# Counting electrons between two Landau levels

A model electron layer on (100) silicon has two spins and two valleys, so four components, each with its own ladder of Landau levels $N=0,1,2,\dots$ At $B=3.10$ T and 1.5 K, disorder gives every level the same Gaussian width. The chemical potential $\mu$ lies at $10\,\hbar\omega_c$, where $\omega_c$ is the cyclotron frequency.

The figure shows the two components that spin and valley splittings displace furthest. One is plotted upward, the other downward; both densities of states are positive. Shading includes the thermal occupation.

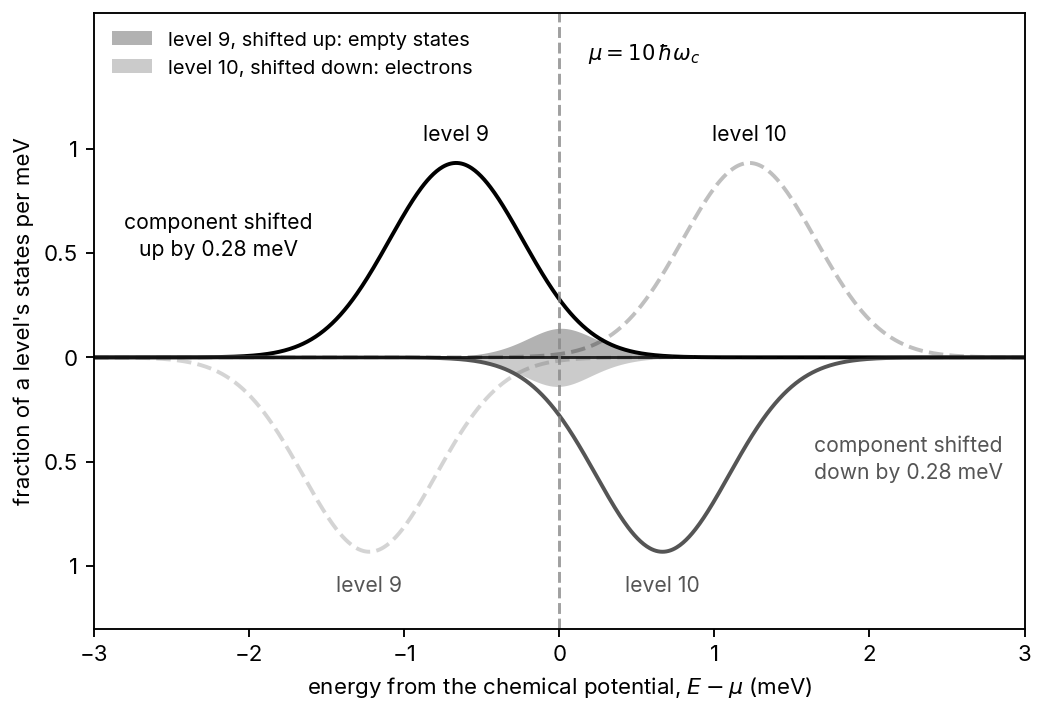

## Exercise

Each level holds $eB/h$ states per unit area and component. Levels below 9 are full, those above 10 empty.

1. Estimate how many levels' worth of electrons each drawn component holds.
2. The other two components are shifted by $+0.08$ and $-0.08$ meV. Find the total electron density $n$.
3. The layer warms by a few kelvin at fixed $n$ and $B$. Which way does $\mu$ move?

## Solution

**1.** Levels 0 to 9 would make ten full levels. In the upper component, the darker shaded area is what level 9 lacks. It is roughly a triangle, 0.14 meV⁻¹ high and 1.2 meV wide at the base:

$$\tfrac12\times1.2\times0.14\approx0.08 .$$

The component's own level 10, dashed, lies too far above $\mu$ to make up the loss. The upper component therefore holds about 9.92 levels' worth. Below the axis, the lighter area is an equal surplus in level 10, giving about 10.08. Neither component has an integer filling.

**2.** Turn the figure by 180° about the point where $\mu$ meets the horizontal axis. Each solid curve lands on the other, and so does each dashed curve. The Fermi function $f$ obeys

$$1-f(\mu+\varepsilon)=f(\mu-\varepsilon),$$

so the turn also carries empty states into electrons. The deficit of one component is exactly the surplus of the other, and the pair holds 20 levels' worth, whatever the error in the triangle estimate. The same turn pairs the components shifted by $\pm0.08$ meV. The total is 40:

$$n=\frac{40\,eB}{h}=\frac{40\times3.10}{4.136\times10^{-15}}\ \mathrm{m^{-2}}=3.00\times10^{16}\ \mathrm{m^{-2}} .$$

**3.** It stays where it is. Warming enlarges both shaded areas, but the half-turn still maps one onto the other, so $n=40\,eB/h$ still belongs to $\mu=10\,\hbar\omega_c$. This needs symmetric level shapes, opposite shifts in pairs, and $kT$ and level width far below $10\,\hbar\omega_c$.

The same argument works at any large $N$. When $B$ is swept at fixed density, $\mu$ wanders, but it returns to $N\hbar\omega_c$ whenever $n=4NeB/h$. These fields are equally spaced in $1/B$, by $4e/(hn)$.